# How fast does the edge between two etching facets move?

**Question**

I am modelling an AT-cut quartz mesa in a fluoride solution. The mask has been stripped, so the top face and a side facet dissolve together. I give each of them its own normal rate, $R_1$ and $R_2$, and I know the angle $\gamma$ between their normals. Where does the edge between them go?

My first idea was to add the two velocity vectors, $R_1\mathbf n_1+R_2\mathbf n_2$. But for two nearly parallel facets with equal rates, that gives nearly twice the rate of either facet, which cannot be right. What is the correct velocity? And can the top face get wider while everything around it dissolves?

---

**Answer**

The edge has to stay on both facets at once. In the plane perpendicular to the edge, this fixes its velocity $\mathbf V$ through two projections:

$$\mathbf V\cdot\mathbf n_1=R_1,\qquad \mathbf V\cdot\mathbf n_2=R_2, \tag{1}$$

and its speed is

$$|\mathbf V|=\frac{\sqrt{R_1^2+R_2^2-2R_1R_2\cos\gamma}}{\sin\gamma}. \tag{2}$$

The top face can indeed get wider. At this edge it does so when $R_2<R_1\cos\gamma$. Here is the derivation.

## Conventions and premises

The frame of reference is fixed in the undissolved crystal. The unit normals $\mathbf n_1$ and $\mathbf n_2$ point **from the liquid into the crystal**, so a dissolving facet moves along its own normal with $R_i>0$. The angle between the normals satisfies $0<\gamma<\pi$.

The premises are:

1. Each facet stays flat and keeps its orientation.
2. Facet $i$ advances along $\mathbf n_i$ at the rate $R_i$, which is the same at all points of the facet.
3. The two facets continue to meet in a straight edge, with no third facet between them. A test for this premise is derived below.

I consider a stretch of edge away from the corners of the mesa, so that the problem is two-dimensional.

## Step 1: from moving planes to a moving edge

A plane with normal $\mathbf n_i$ is the set of points with a common value of $\mathbf n_i\cdot\mathbf r$. Facet $i$ therefore lies in the plane

$$\mathbf n_i\cdot\mathbf r=h_i(t),\qquad \frac{dh_i}{dt}=R_i ,$$

because $\mathbf n_i$ has unit length, so that $h_i$ measures distance along the normal.

The edge is the set of points that satisfy both equations. Let $\mathbf r(t)$ be the point where it pierces a fixed plane perpendicular to it. Then $\mathbf n_1\cdot\mathbf r(t)=h_1(t)$ and $\mathbf n_2\cdot\mathbf r(t)=h_2(t)$ at all times. Differentiating with the normals held constant, and writing $\mathbf V=d\mathbf r/dt$, gives equations (1).

Nothing is lost by working in the perpendicular plane. A displacement of a straight line along itself leaves the line where it was, so the motion of the planes assigns no velocity along the edge.

This also shows what is wrong with adding the vectors. The sum has the projection

$$(R_1\mathbf n_1+R_2\mathbf n_2)\cdot\mathbf n_1=R_1+R_2\cos\gamma .$$

A point moving with that velocity leaves facet 1 unless $\cos\gamma=0$. The data $R_1$ and $R_2$ are *projections* of the edge velocity, and they equal its components along $\mathbf n_1$ and $\mathbf n_2$ when these are perpendicular.

## Step 2: solve for the velocity

In the plane perpendicular to the edge, let $\mathbf t_1$ be the unit vector perpendicular to $\mathbf n_1$ for which

$$\mathbf n_2=\cos\gamma\,\mathbf n_1+\sin\gamma\,\mathbf t_1 .$$

Write $\mathbf V=v_n\mathbf n_1+s_1\mathbf t_1$. The first of equations (1) gives $v_n=R_1$. The second gives

$$R_1\cos\gamma+s_1\sin\gamma=R_2 .$$

Since $\sin\gamma\neq0$, there is one solution:

$$\mathbf V=R_1\mathbf n_1+s_1\mathbf t_1,\qquad s_1=\frac{R_2-R_1\cos\gamma}{\sin\gamma}. \tag{3}$$

This contains the direction as well. The angle $\psi$ from $\mathbf n_1$ to $\mathbf V$, counted positive towards $\mathbf t_1$, obeys

$$\tan\psi=\frac{s_1}{R_1},\qquad -\frac{\pi}{2}<\psi<\frac{\pi}{2}.$$

## Step 3: the speed

The vectors $\mathbf n_1$ and $\mathbf t_1$ are perpendicular unit vectors, so

$$|\mathbf V|^2=R_1^2+s_1^2
=\frac{R_1^2\sin^2\gamma+R_2^2-2R_1R_2\cos\gamma+R_1^2\cos^2\gamma}{\sin^2\gamma}.$$

The first and last terms of the numerator add up to $R_1^2$:

$$|\mathbf V|^2=\frac{R_1^2+R_2^2-2R_1R_2\cos\gamma}{\sin^2\gamma}.$$

The positive root is equation (2), because $\sin\gamma>0$ in the stated range.

## The same result from a circle

Draw $\mathbf V$ as an arrow from a point $O$ to a point $Q$. Mark the points $P_1$ and $P_2$ at $R_1\mathbf n_1$ and $R_2\mathbf n_2$, measured from $O$. By (1), they are the feet of the perpendiculars dropped from $Q$ onto the two normal directions. By Thales' theorem, both feet lie on the circle with diameter $OQ$.

The chord $P_1P_2$ is seen from $O$, which is also on the circle, at the angle $\gamma$. A chord seen at that angle has length equal to the diameter times $\sin\gamma$, so

$$|P_1P_2|=|\mathbf V|\sin\gamma .$$

In the triangle $OP_1P_2$, the law of cosines gives $|P_1P_2|^2=R_1^2+R_2^2-2R_1R_2\cos\gamma$. Dividing the chord by $\sin\gamma$ returns (2).

## Does the top face shrink or grow?

At the upper edge of a mesa, the crystal is locally the region on the inner side of *both* planes. With the origin placed on the edge, this region is $\mathbf n_1\cdot\mathbf r\ge0$ and $\mathbf n_2\cdot\mathbf r\ge0$. The top face starts at the edge and runs along $+\mathbf t_1$, because $\mathbf n_2\cdot\mathbf t_1=\sin\gamma>0$.

So $s_1$ is the speed at which the edge moves *into* the top face:

- For $s_1>0$, the top face loses width at this edge.
- For $s_1<0$, that is, for $R_2<R_1\cos\gamma$, it gains width.

The gain involves no deposition. Set $R_2=0$ for a moment: then $s_1=-R_1\cot\gamma$. For $\gamma<\pi/2$ the side slopes outwards on the way down, and the sinking top plane cuts the mesa where it is wider. A dissolving side facet works against this, and the two effects balance at $R_2=R_1\cos\gamma$.

At which angles between the normals does the top face gain width? The plot shows $s_1/R_1$ from equation (3) against $\gamma$, with the ratio $R_2/R_1$ held at 0, 1/2 and 1. The face gains width where a curve lies below zero: for $\gamma$ below a right angle if the side facet does not dissolve, below 60° if it dissolves half as fast as the top, and at no angle if the rates are equal.

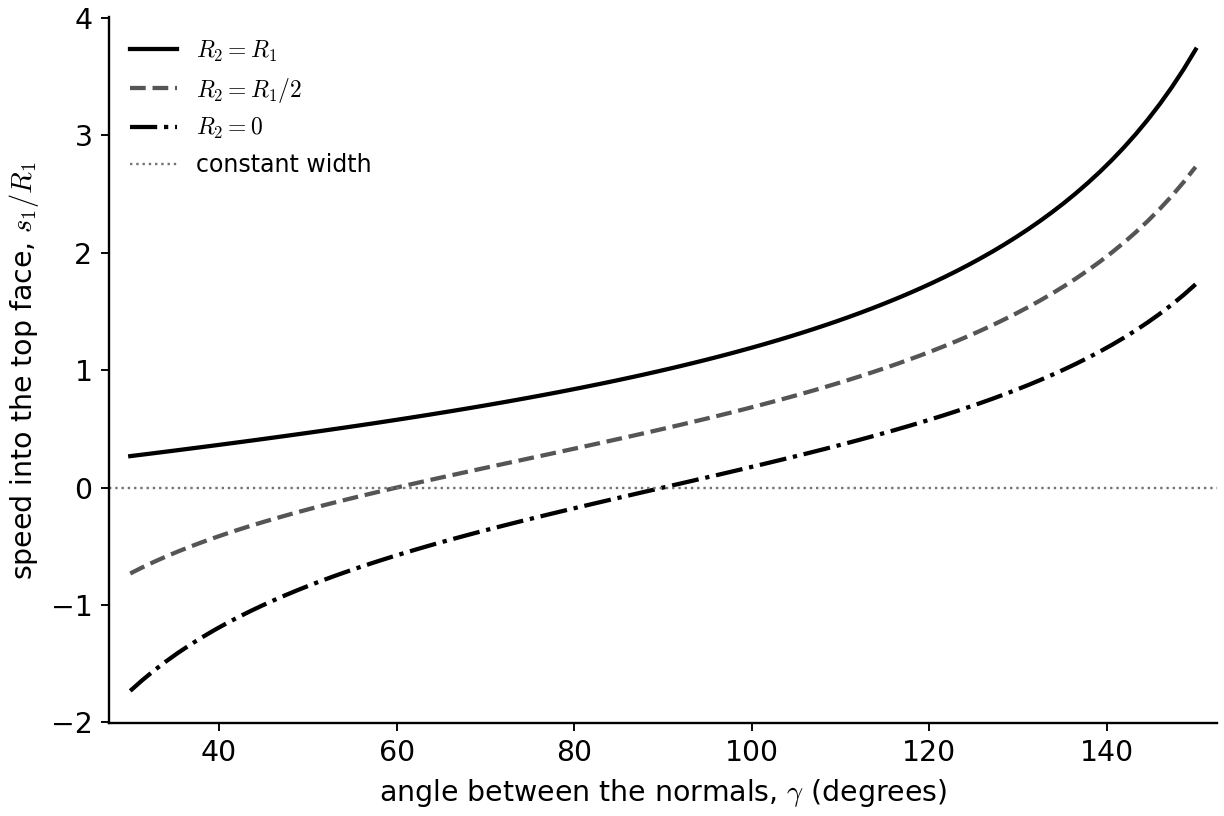

The side facet runs from the edge along $\mathbf u_2=\sin\gamma\,\mathbf n_1-\cos\gamma\,\mathbf t_1$, which is perpendicular to $\mathbf n_2$ and satisfies $\mathbf n_1\cdot\mathbf u_2>0$. Its loss of length at this edge proceeds at the speed

$$s_2=\mathbf V\cdot\mathbf u_2=R_1\sin\gamma-\frac{\cos\gamma\,(R_2-R_1\cos\gamma)}{\sin\gamma}
=\frac{R_1-R_2\cos\gamma}{\sin\gamma}.$$

Both facets cannot gain at their common edge. That would require $R_2<R_1\cos\gamma$ and $R_1<R_2\cos\gamma$. Positive rates then demand $\cos\gamma>0$, and combining the inequalities gives $R_2<R_2\cos^2\gamma$, which is impossible.

## Three checks on the formula

**Equal rates.** For $R_1=R_2=R$, use $1-\cos\gamma=2\sin^2(\gamma/2)$ and $\sin\gamma=2\sin(\gamma/2)\cos(\gamma/2)$:

$$|\mathbf V|=\frac{2R\sin(\gamma/2)}{2\sin(\gamma/2)\cos(\gamma/2)}=\frac{R}{\cos(\gamma/2)} .$$

As $\gamma\to0$ this tends to $R$, as it should for two facets merging into one plane. It removes the factor of two that troubled you.

**Protected top face.** For $R_1=0$, equation (3) gives $\mathbf V=(R_2/\sin\gamma)\,\mathbf t_1$. The edge slides along the stationary top plane. This is the undercut speed beneath a mask that adheres to that plane.

**Lower bound.** From $|\mathbf V|^2=R_1^2+s_1^2$ it follows that $|\mathbf V|\ge R_1$. Exchanging the labels gives $|\mathbf V|\ge R_2$. The edge is never slower than either facet.

## When does the edge stay sharp?

Premise 3 can be tested against any third orientation whose rate is known. Let its normal lie between the other two:

$$\mathbf n_3=\cos\theta\,\mathbf n_1+\sin\theta\,\mathbf t_1,\qquad 0<\theta<\gamma .$$

Suppose that a narrow facet of this orientation, with rate $R_3$, bevels the upper edge. Facets 1 and 2 still define a virtual edge, the line where their extended planes meet, and it moves with $\mathbf V$. Let $d>0$ be the distance of the bevel plane from the virtual edge, measured along $\mathbf n_3$. The bevel plane advances at $R_3$ and the virtual edge at $\mathbf V\cdot\mathbf n_3$ in this direction, hence

$$\frac{dd}{dt}=R_3-\mathbf V\cdot\mathbf n_3 .$$

With (3), the projection becomes

$$\mathbf V\cdot\mathbf n_3=R_1\cos\theta+\frac{R_2-R_1\cos\gamma}{\sin\gamma}\sin\theta
=\frac{R_1\sin(\gamma-\theta)+R_2\sin\theta}{\sin\gamma}, \tag{4}$$

where $\sin\gamma\cos\theta-\cos\gamma\sin\theta=\sin(\gamma-\theta)$ was used.

The width $w$ of the bevel follows from a triangle. Its apex is the virtual edge, its height is $d$, and its base is the bevel. The base angles are the angles between the bevel and its neighbours, $\theta$ and $\gamma-\theta$. Therefore

$$w=d\,[\cot\theta+\cot(\gamma-\theta)]=\frac{d\,\sin\gamma}{\sin\theta\,\sin(\gamma-\theta)} .$$

The factor multiplying $d$ is positive and constant, so $w$ grows or shrinks with $d$. A bevel on the upper edge disappears if

$$R_3<\mathbf V\cdot\mathbf n_3 , \tag{5}$$

and it widens if the inequality is reversed. Fast orientations are the ones that can blunt this edge.

At a re-entrant edge, such as the foot of the mesa, equations (1) to (3) hold unchanged, since their derivation did not ask on which side of the planes the crystal lies. The bevel then sits on the liquid side of the virtual edge, so its distance changes at the rate $\mathbf V\cdot\mathbf n_3-R_3$. The test is reversed there, and slow orientations are the ones that spread.

## Numerical illustration: upper edge of an AT-cut quartz mesa

**Orientation.** Let $X$ lie along the lattice vector $\mathbf a_1$ of quartz, $Z$ along the $c$ axis, and $Y$ perpendicular to both. The AT plate is taken to contain $X$, with its normal turned by $\beta=$ 35.25° from $Y$ towards one end of the $c$ axis. The edge runs along $X$.

The model takes the side facet to be a rhombohedral plane that also contains $X$, with its normal turned from $Y$ towards the *other* end of the $c$ axis. To find its tilt $\rho$, note that the second lattice vector in the basal plane has the $Y$ component $\sqrt3\,a/2$. A plane parallel to $X$ through the ends of this vector and of the $c$ vector has intercepts $\sqrt3\,a/2$ on $Y$ and $c$ on $Z$. Its normal is proportional to the reciprocal intercepts, so

$$\tan\rho=\frac{1/c}{2/(\sqrt3\,a)}=\frac{\sqrt3\,a}{2c}.$$

Reversing the sign of the $Z$ intercept turns the normal to the other side of $Y$ by the same angle. The two normals are therefore separated by $\gamma=\beta+\rho$.

The bath is at 298 K. The compiled lattice constants for that temperature (Sutter 2016) are $a=$ 4.9137 Å and $c=$ 5.4047 Å. They give $\rho=$ 38.2° and $\gamma=$ 73.5°.

**Rates.** These are assumed model values: $R_1=$ 2 nm/s for the top face and $R_2=$ 0.3 nm/s for the side facet. The velocities below therefore belong to the model and are not measured properties of quartz.

**Is the edge sharp?** The prism face with normal $Y$ lies between the two facets, at $\theta=\beta$. Equation (4) gives the threshold $\mathbf V\cdot\mathbf n_3=$ 1.47 nm/s. With an assumed prism-face rate of 0.2 nm/s, inequality (5) is satisfied, so this face does not bevel the edge. The model assumes that (5) also holds for all other orientations in between.

**Motion of the edge.** Equations (2) and (3) give:

| Quantity | Value |
|---|---|
| Edge speed $\lvert\mathbf V\rvert$ | 2.02 nm/s |
| Component along the top face, $s_1$ | −0.281 nm/s |
| Angle $\psi$ from the inward plate normal | −7.99° |
| Loss of side-facet length at this edge, $s_2$ | 2.00 nm/s |

The negative $s_1$ means that the edge moves outwards, away from the middle of the mesa. After 1000 s at constant rates, the top face has sunk by 2 µm and has gained 281 nm of width at this edge. The edge itself has travelled 2.02 µm through the crystal frame.